\appendix
\section{Crossover temperature between adduct dissociation and ethane elimination}

\subsection{Channels, conventions and result}

The adduct of triethylgallium (TEGa) with ammonia is taken to decay through two unimolecular channels, dissociation (index $d$),
\begin{equation}
\mathrm{Ga(C_2H_5)_3{:}NH_3}\longrightarrow \mathrm{Ga(C_2H_5)_3}+\mathrm{NH_3},
\end{equation}
and ethane elimination (index $e$),
\begin{equation}
\mathrm{Ga(C_2H_5)_3{:}NH_3}\longrightarrow \mathrm{(C_2H_5)_2GaNH_2}+\mathrm{C_2H_6}.
\end{equation}
The rate of a channel means its one-way rate: the number of forward events per unit volume and time, with no reverse reaction subtracted. A rate coefficient has Arrhenius form if
\begin{equation}
k_i(T)=A_i\exp\left(-\frac{E_i}{RT}\right),\qquad i=d,e,
\label{eq:arr}
\end{equation}
with a prefactor $A_i>0$ and a molar activation energy $E_i$ that are independent of the absolute temperature $T$. The gas constant is $R=N_Ak_B$. Differences are taken as dissociation minus elimination:
\begin{equation}
\Delta E=E_d-E_e,\qquad \Lambda=\ln\frac{A_d}{A_e}.
\end{equation}
The result to be derived is that, for $E_d>E_e$ and $A_d>A_e$, the two rates are equal at
\begin{equation}
T_x=\frac{E_d-E_e}{R\ln(A_d/A_e)},
\label{eq:Tx}
\end{equation}
with elimination faster below $T_x$ and dissociation faster above it.

\subsection{First derivation: rate equations and product yields}

Consider a closed volume at constant temperature that contains adduct at an initial concentration $c_0$ and no products. Both channels are irreversible and of first order, with coefficients given by Eq.~\eqref{eq:arr}. The concentrations $c$ of adduct, $c_d$ of free TEGa and $c_e$ of ethane obey
\begin{equation}
\frac{dc}{dt}=-(k_d+k_e)\,c,\qquad
\frac{dc_d}{dt}=k_d\,c,\qquad
\frac{dc_e}{dt}=k_e\,c.
\label{eq:ode}
\end{equation}
The first equation gives $c=c_0\exp[-(k_d+k_e)t]$. Inserting this into the other two and integrating from zero to $t$ gives
\begin{equation}
c_i(t)=c_0\,\frac{k_i}{k_d+k_e}\left[1-e^{-(k_d+k_e)t}\right].
\end{equation}
The time dependence is common to both products. At every $t>0$ the ratio of their amounts therefore equals the ratio of their rates of formation, and
\begin{equation}
\ln\frac{c_d}{c_e}=\ln\frac{k_d}{k_e}=\Lambda-\frac{\Delta E}{RT}.
\label{eq:ratio}
\end{equation}

The right side is linear in $1/T$. For nonzero $\Delta E$ and $\Lambda$ it has a single zero, $T=\Delta E/(R\Lambda)$, which is a positive temperature when the two have the same sign. This is Eq.~\eqref{eq:Tx}. Substituting $\Delta E=R\Lambda T_x$ turns Eq.~\eqref{eq:ratio} into
\begin{equation}
\ln\frac{k_d}{k_e}=\Lambda\left(1-\frac{T_x}{T}\right).
\label{eq:sign}
\end{equation}
For $\Lambda>0$ and $\Delta E>0$ this is negative below $T_x$ and positive above it, which proves the stated order of the channels.

Equation~\eqref{eq:ratio} also settles the other cases. If $\Delta E$ and $\Lambda$ are both negative, Eq.~\eqref{eq:Tx} holds with the order reversed, so that dissociation is faster below $T_x$. If their signs are opposite, one channel has both the lower activation energy and the larger prefactor, and it is faster at every temperature. If one of the two vanishes, there is no crossing at a finite positive temperature; if both vanish, the rates coincide throughout.

For $\Lambda>0$ and $\Delta E>0$, the fraction of the consumed adduct that has released ethane is
\begin{equation}
Y_e=\frac{k_e}{k_d+k_e}=\frac{1}{1+\exp[\Lambda(1-T_x/T)]}.
\label{eq:yield}
\end{equation}
It falls monotonically from unity as $T\to0$ to $A_e/(A_d+A_e)$ as $T\to\infty$, and passes through $1/2$ at $T_x$ with slope $-\Lambda/(4T_x)$. Solving Eq.~\eqref{eq:yield} for the temperature at which $Y_e$ takes a value $y$ between these limits gives
\begin{equation}
T_y=\frac{T_x}{1-\Lambda^{-1}\ln[(1-y)/y]}.
\label{eq:Ty}
\end{equation}
Inserting $T_x$ into Eq.~\eqref{eq:arr} gives the common rate coefficient at the crossover,
\begin{equation}
k_x=A_e\left(\frac{A_e}{A_d}\right)^{E_e/\Delta E}.
\label{eq:kx}
\end{equation}

\subsection{Second derivation: phase-space flux and free energy}

This route starts from a Hamiltonian and uses neither Eq.~\eqref{eq:ode} nor Eq.~\eqref{eq:arr} as a premise. The adduct is treated as a classical system of $n$ vibrational modes in canonical equilibrium, with $\beta=1/(k_BT)$. A nonlinear molecule of $N$ atoms has $n=3N-6$, so the 26 atoms of TEGa:NH$_3$ give $n=72$. Translation and rotation are taken to contribute the same factor to every partition function below, and are omitted.

In mass-weighted normal coordinates $q_j$ with momenta $p_j$, and with energy measured from the bottom of the adduct well, the Hamiltonian in the well is taken as
\begin{equation}
H=\frac12\sum_{j=1}^{n}\left(p_j^2+\omega_j^2q_j^2\right).
\end{equation}
Each mode contributes the Gaussian integral
\begin{equation}
\int\!\!\int\frac{dq\,dp}{h}\,e^{-\beta(p^2+\omega^2q^2)/2}=\frac{k_BT}{\hbar\omega},
\end{equation}
so the partition function of the well is $Z=\prod_{j=1}^{n}k_BT/(\hbar\omega_j)$.

Each channel leaves the well through its own fixed dividing plane $s=0$, where $s$ is the mass-weighted coordinate normal to the plane and increases toward the products. On plane $i$ the potential is harmonic about a minimum $\varepsilon_i$, with $n-1$ transverse frequencies $\omega_{ij}$:
\begin{equation}
H_i=\varepsilon_i+\frac{p_s^2}{2}+\frac12\sum_{j=1}^{n-1}\left(p_j^2+\omega_{ij}^2q_j^2\right).
\end{equation}
Every outward crossing is counted as a reaction. Since $\dot s=p_s$, the outward flux per adduct molecule is
\begin{equation}
J_i=\frac{Z_i}{Z}\int_0^\infty\frac{dp_s}{h}\,p_s\,e^{-\beta p_s^2/2}
=\frac{k_BT}{h}\,\frac{Z_i}{Z},
\label{eq:flux}
\end{equation}
where integration over the transverse modes has given
\begin{equation}
Z_i=e^{-\beta\varepsilon_i}\prod_{j=1}^{n-1}\frac{k_BT}{\hbar\omega_{ij}}.
\end{equation}
The factor $k_BT/(hZ)$ is common to both channels. With the molar Helmholtz energy $F_i=-RT\ln Z_i$ of each plane and $\Delta F=F_d-F_e$,
\begin{equation}
\frac{J_d}{J_e}=\frac{Z_d}{Z_e}=\exp\left(-\frac{\Delta F}{RT}\right).
\label{eq:dF}
\end{equation}
The larger flux thus passes through the plane of lower free energy, and the crossover is the temperature at which the two free energies are equal.

The entropy $S_i=-dF_i/dT$ and the internal energy $U_i=F_i+TS_i$ of a plane are
\begin{equation}
S_i=R\sum_{j=1}^{n-1}\left[1+\ln\frac{k_BT}{\hbar\omega_{ij}}\right],\qquad
U_i=N_A\varepsilon_i+(n-1)RT.
\end{equation}
Both planes have the same number of modes, so the temperature cancels in the differences:
\begin{equation}
\Delta S=R\sum_{j=1}^{n-1}\ln\frac{\omega_{ej}}{\omega_{dj}},\qquad
\Delta U=N_A(\varepsilon_d-\varepsilon_e).
\label{eq:dSdU}
\end{equation}
Hence $\Delta F=\Delta U-T\Delta S$ is a straight line in $T$. For $\Delta U>0$ and $\Delta S>0$ it passes from positive to negative values at
\begin{equation}
T_x=\frac{\Delta U}{\Delta S}.
\label{eq:TxS}
\end{equation}
By Eq.~\eqref{eq:dF}, the elimination plane, which has the lower energy, carries more flux below this temperature. The dissociation plane, which has the higher entropy, carries more above it.

It remains to express Eq.~\eqref{eq:TxS} in kinetic parameters. The flux per molecule $J_i$ is the first-order coefficient $k_i$. In Eq.~\eqref{eq:flux} the well has one mode more than the plane, so the powers of $k_BT$ cancel and
\begin{equation}
k_i=\frac{1}{2\pi}\,\frac{\prod_{j=1}^{n}\omega_j}{\prod_{j=1}^{n-1}\omega_{ij}}\;e^{-\beta\varepsilon_i}.
\label{eq:pref}
\end{equation}
This has Arrhenius form, with $E_i=N_A\varepsilon_i$ and with $A_i$ equal to the factor before the exponential. The well frequencies cancel in $A_d/A_e$, and comparison with Eq.~\eqref{eq:dSdU} gives
\begin{equation}
\Delta U=E_d-E_e,\qquad \Delta S=R\ln\frac{A_d}{A_e}.
\end{equation}
With these values Eq.~\eqref{eq:TxS} becomes Eq.~\eqref{eq:Tx}. The condition $A_d>A_e$ means that the geometric mean of the transverse frequencies is lower on the dissociation plane than on the elimination plane.

\subsection{What each route assumes}

\paragraph{Rate equations.}
The first route assumes that both channels are of first order in one and the same adduct population, that the temperature is uniform and constant, and that the products neither recombine nor react further. It takes the Arrhenius form as given, with constant parameters over a temperature interval that contains $T_x$. It makes no assumption about molecular structure or about the origin of those parameters. A positive factor that multiplies both coefficients, even one that depends on temperature, cancels in Eq.~\eqref{eq:ratio} and leaves $T_x$ unchanged.

\paragraph{Phase-space flux.}
The second route assumes classical motion, a canonical distribution maintained in the well during reaction, harmonic potentials in the well and on both planes, planes that do not move with temperature, a common translational and rotational factor, and no recrossing. From these premises it derives the Arrhenius form, and it needs no initial condition or closed volume. If a constant fraction $\kappa_i$ of the crossings leads to products, $A_i$ in Eq.~\eqref{eq:pref} is multiplied by $\kappa_i$. Equation~\eqref{eq:Tx} then holds with the modified prefactors, and $R\Lambda=\Delta S+R\ln(\kappa_d/\kappa_e)$.

\paragraph{Rates and final yields.}
Both routes locate the equality of one-way rates. Its identification with equal yields rests on the irreversibility assumed in the first route. To relax that premise, let free TEGa recombine with ammonia at a pseudo-first-order coefficient $k_r$ and be removed irreversibly, without forming ethane, at a coefficient $k_l>0$. A freed molecule escapes recombination with probability $f=k_l/(k_l+k_r)$. An adduct either eliminates at once or dissociates, re-forms with probability $1-f$ and starts afresh. Its total probability $P$ of releasing ethane therefore satisfies $P=Y_e+(1-Y_e)(1-f)P$, whence
\begin{equation}
P=\frac{k_e}{k_e+fk_d}.
\end{equation}
For $\Delta E>0$, a temperature-independent $f$ and $fA_d>A_e$, the final ethane yield equals $1/2$ at
\begin{equation}
T_f=\frac{\Delta E}{R\,(\Lambda+\ln f)},
\label{eq:Tf}
\end{equation}
which exceeds $T_x$ when $f<1$. For $\Delta E>0$ and $fA_d\le A_e$, $fk_d<k_e$ at every temperature, and more than half of the adduct ends by releasing ethane.

\subsection{A model of ethane loss from TEGa:NH$_3$}

All parameters in this section are assumed, and the results belong to the model, not to the real adduct. The prefactors are set by $\log_{10}(A_d/\mathrm{s}^{-1})=15$ and $\log_{10}(A_e/\mathrm{s}^{-1})=12$, and $E_d$ is 90~kJ/mol. Two orderings of the barriers are considered: $E_e$ is 70~kJ/mol in case I and 110~kJ/mol in case II.

In both cases $\Lambda=6.91$, which corresponds to $\Delta S=57.4$~J/(mol\,K). If this entropy difference is assumed to come from 5 transverse modes softened equally on the dissociation plane, Eq.~\eqref{eq:dSdU} requires each frequency to be lower by a factor of 3.98.

In case I, Eq.~\eqref{eq:Tx} gives $T_x=348$~K, and each additional kJ/mol in $\Delta E$ raises it by 17.4~K. Equation~\eqref{eq:kx} gives $k_x=31.6$~s$^{-1}$, so the adduct lifetime $1/(2k_x)$ at the crossover is 15.8~ms. By Eq.~\eqref{eq:Ty}, the ethane fraction falls from $9/10$ at 264~K to $1/10$ at 511~K. With recombination and an assumed escape probability $f=0.1$, Eq.~\eqref{eq:Tf} places the point of half yield at 522~K, while the one-way rates still cross at $T_x$.

Temperature is varied in the figure, which shows the final ethane yield in case I, with $\Delta E=20$~kJ/mol and $\Lambda=6.91$ held fixed, both without recombination ($Y_e$) and with an escape probability $f=0.1$ ($P$). The yield $Y_e$ falls through $1/2$ at $T_x$, where the one-way rates are equal. Recombination gives freed TEGa further chances to eliminate ethane, so $P$ lies above $Y_e$, falls more gradually and reaches $1/2$ only at $T_f$.

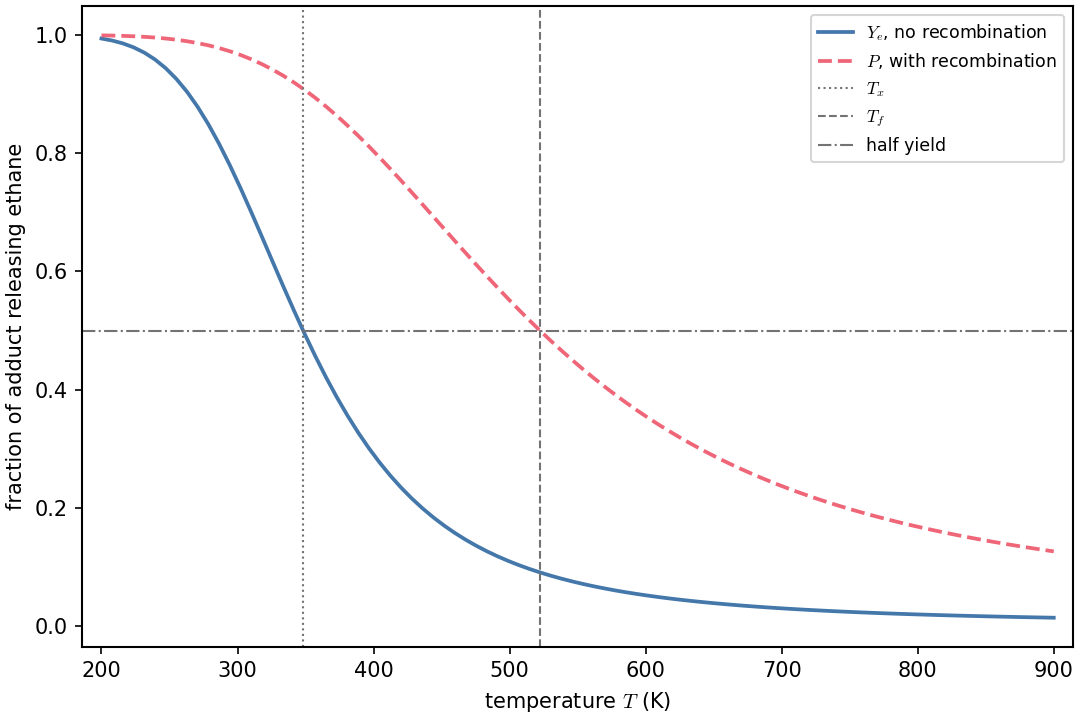

In case II, $\Delta E<0$ while $\Lambda>0$, so there is no crossover. Dissociation is faster at every temperature, and $Y_e$ rises with $T$ toward the limit $A_e/(A_d+A_e)$, which is 0.0999\,\%.